\section*{Gas cushion under an approaching imprint template}

A flat disc template of radius $R$ descends at constant speed $U>0$ towards a flat, stationary wafer. Purge gas of viscosity $\mu_g$ fills the gap $h(t)$ and escapes at the rim. The goal is the central overpressure, and the gap at which it reaches a small fraction $e$ of the ambient pressure $p_0$.

\subsection*{Premises}

\begin{enumerate}
\item The two surfaces are rigid, smooth and parallel, and resist drops are left out. The gap obeys $dh/dt=-U$.
\item The gap is thin, $h\ll R$, and gas inertia is neglected. The pressure $p(r,t)$ then does not vary across the gap, and radial viscous stress balances the radial pressure gradient.
\item The gas does not slip on either surface, and $\mu_g$ is constant.
\item The gas is ideal and isothermal, so its density is proportional to $p$.
\item The pressure at the rim is ambient, $p(R,t)=p_0$, and the pressure is smooth at the centre.
\item The approach starts from a wide gap at ambient pressure. The solution sought depends on time through the present gap, and its overpressure has a power series in the small parameter $S$ defined below.
\end{enumerate}

The coordinate $r$ runs outwards from the disc axis, and $z$ runs from the wafer at $z=0$ to the template at $z=h$.

\subsection*{Step 1: the flow across the gap}

\textbf{Predict.} The radial velocity $u$ vanishes on both surfaces. What shape does it have between them?

The force balance of premise 2 is
\begin{equation}
\mu_g\frac{\partial^2 u}{\partial z^2}=\frac{\partial p}{\partial r}.
\end{equation}
The right-hand side does not depend on $z$, so two integrations give a parabola. The conditions $u=0$ at $z=0$ and $z=h$ fix both constants:
\begin{equation}
u=-\frac{1}{2\mu_g}\frac{\partial p}{\partial r}\,z(h-z).
\end{equation}
Since $\int_0^h z(h-z)\,dz=h^3/6$, the outward volume flow per unit length of circumference is
\begin{equation}
q=\int_0^h u\,dz=-\frac{h^3}{12\mu_g}\frac{\partial p}{\partial r}.
\end{equation}
The minus sign states that gas flows towards lower pressure.

\subsection*{Step 2: conservation of mass}

\textbf{Predict.} The gas under a small ring of the template can do two things when the gap shrinks. Which two?

It can leave sideways, or it can be compressed. Per unit area the stored mass is proportional to $ph$, and the radial mass flow is proportional to $pq$. Conservation of mass therefore reads
\begin{equation}
\frac{\partial (ph)}{\partial t}+\frac1r\frac{\partial}{\partial r}(r\,p\,q)=0 .
\end{equation}
Inserting $q$ gives
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\,p\,\frac{h^3}{12\mu_g}\frac{\partial p}{\partial r}\right)
=-Up+h\frac{\partial p}{\partial t}.
\end{equation}
The first term on the right comes from the shrinking gap, the second from compression.

\subsection*{Step 3: find the small parameter}

Write $x=r/R$ and $p=p_0(1+\varepsilon)$, so that $\varepsilon$ is the overpressure as a fraction of ambient. Define
\begin{equation}
S=\frac{3\mu_g U R^2}{p_0h^3}.
\end{equation}

\textbf{Predict.} How fast does $S$ grow as the template descends?

Because $S\propto h^{-3}$ and $dh/dt=-U$,
\begin{equation}
\frac{dS}{dt}=\frac{3U}{h}\,S .
\end{equation}
By premise 6, $\varepsilon$ is a function of $x$ and $S$, so the chain rule gives $h\,\partial\varepsilon/\partial t=3US\,\partial\varepsilon/\partial S$. Divide the mass balance by $p_0U$ and use $p_0h^3/(12\mu_gUR^2)=1/(4S)$. The result is
\begin{equation}
\frac1x\frac{\partial}{\partial x}\left[x(1+\varepsilon)\frac{\partial\varepsilon}{\partial x}\right]
=4S\left[-1-\varepsilon+3S\frac{\partial\varepsilon}{\partial S}\right].
\end{equation}
At a wide gap $S\to0$, and the overpressure vanishes. Expand accordingly:
\begin{equation}
\varepsilon=S f_1(x)+S^2f_2(x)+O(S^3),\qquad f_1(1)=f_2(1)=0 .
\end{equation}

\subsection*{Step 4: the leading overpressure}

\textbf{Predict.} Which terms survive at first order in $S$?

On the left, the product $\varepsilon\,\partial\varepsilon/\partial x$ starts at order $S^2$ and drops out. On the right, $-4S$ remains. Hence
\begin{equation}
\frac1x\frac{d}{dx}\left(x\frac{df_1}{dx}\right)=-4 .
\end{equation}
One integration gives $x f_1'=-2x^2+C$. Smoothness at $x=0$ requires $C=0$. A second integration with $f_1(1)=0$ gives $f_1=1-x^2$. Restoring the dimensions, the leading overpressure is
\begin{equation}
p-p_0=\frac{3\mu_gU}{h^3}\,(R^2-r^2),
\end{equation}
and at the centre
\begin{equation}
\boxed{\;\Delta p_c=\frac{3\mu_gUR^2}{h^3}=p_0S\;}
\end{equation}

\textbf{Check the flow.} The pressure gradient at the rim is $-6\mu_gUR/h^3$, so $q(R)=UR/2$. Multiplying by the circumference gives $2\pi R\,q(R)=\pi R^2U$, which is the rate at which the descending disc sweeps out volume.

\subsection*{Step 5: the gap at which the cushion matters}

Set $\Delta p_c=e\,p_0$ and solve for the gap:
\begin{equation}
\boxed{\;h_e=\left(\frac{3\mu_gUR^2}{e\,p_0}\right)^{1/3}\;}
\end{equation}

\textbf{Predict.} By what factor must the speed fall to halve $h_e$?

Since $h_e\propto U^{1/3}$ at fixed $\mu_g$, $R$, $e$ and $p_0$, the speed must fall by a factor of 8.

\subsection*{Step 6: what compression changes}

The leading result contains no compression of the gas. The next order shows how compression enters.

\textbf{Predict.} Does it raise or lower the central overpressure at a given gap?

Collect the terms of order $S^2$. On the right, $-f_1+3f_1=2f_1$, multiplied by 4. On the left, $f_1f_1'=(f_1^2/2)'$. With $g=f_2+f_1^2/2$ this becomes
\begin{equation}
\frac1x\frac{d}{dx}\left(x\frac{dg}{dx}\right)=8(1-x^2).
\end{equation}
Integrating with a smooth centre gives $g'=4x-2x^3$. Integrating again with $g(1)=0$ gives
\begin{equation}
g=2x^2-\frac{x^4}{2}-\frac32 .
\end{equation}
Subtracting $f_1^2/2=(1-x^2)^2/2$ leaves
\begin{equation}
f_2=-(1-x^2)(2-x^2),\qquad f_2(0)=-2 .
\end{equation}
The central fraction is therefore $S-2S^2+O(S^3)$: the correction lowers it. Setting this fraction equal to $e$ and inverting the series gives $S=e+2e^2+O(e^3)$. Because $h=h_e(e/S)^{1/3}$, the gap at which the fraction $e$ is reached becomes
\begin{equation}
h=h_e\left[1-\frac{2e}{3}+O(e^2)\right].
\end{equation}
The relative correction vanishes with $e$, which justifies the boxed gap formula as the leading result for small $e$ under the stated premises.

\subsection*{Numerical illustration: a helium purge}

Take a template of radius $R=$ 20 mm closing at $U=$ 1 mm/s, with ambient pressure $p_0=$ 100000 Pa and threshold fraction $e=$ 0.01. The helium purge is represented by a model gas with an assumed viscosity of 2 × 10⁻⁵ Pa\,s.

\textbf{Predict.} Which overpressure marks the threshold?

It is $e\,p_0=$ 1000 Pa. The boxed formula then gives
\begin{center}
$h_e=$ 28.8 $\mu$m.
\end{center}
The ratio $h_e/R$ is 0.0014, consistent with the thin-gap premise. Within the same no-slip model, the first compression correction lowers the threshold gap by 0.67 per cent.

The central overpressure rises ever more steeply as the gap closes, and the curve with the first compression correction falls increasingly below the leading one. Both are plotted as percentages of $p_0$ against $h$, with $R=$ 20 mm, $U=$ 1 mm/s, $p_0=$ 100000 Pa and $\mu_g=$ 2 × 10⁻⁵ Pa\,s held fixed. At the marked gap $h_e$, where the leading curve crosses the threshold $e$, the two still lie close together.

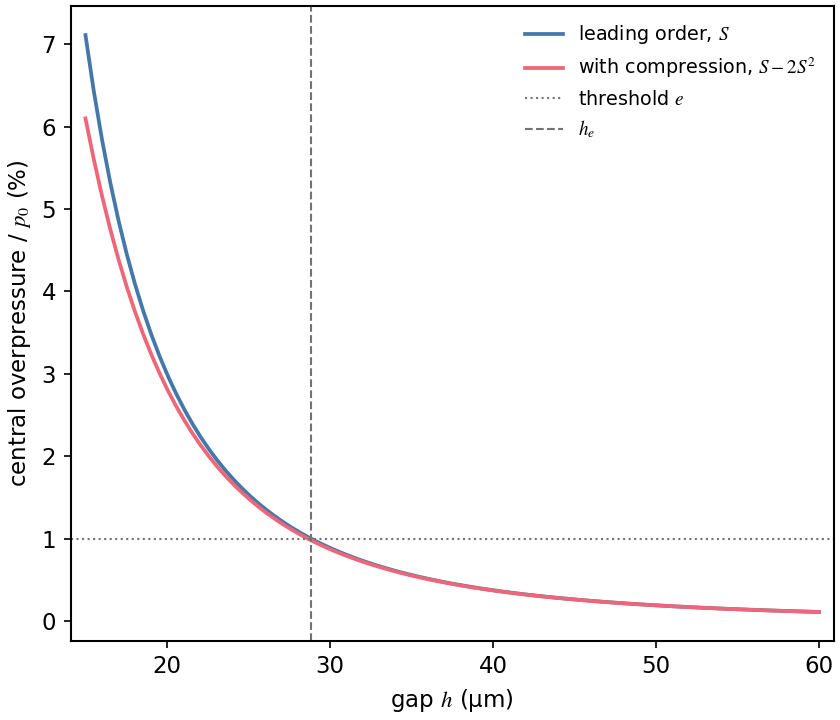

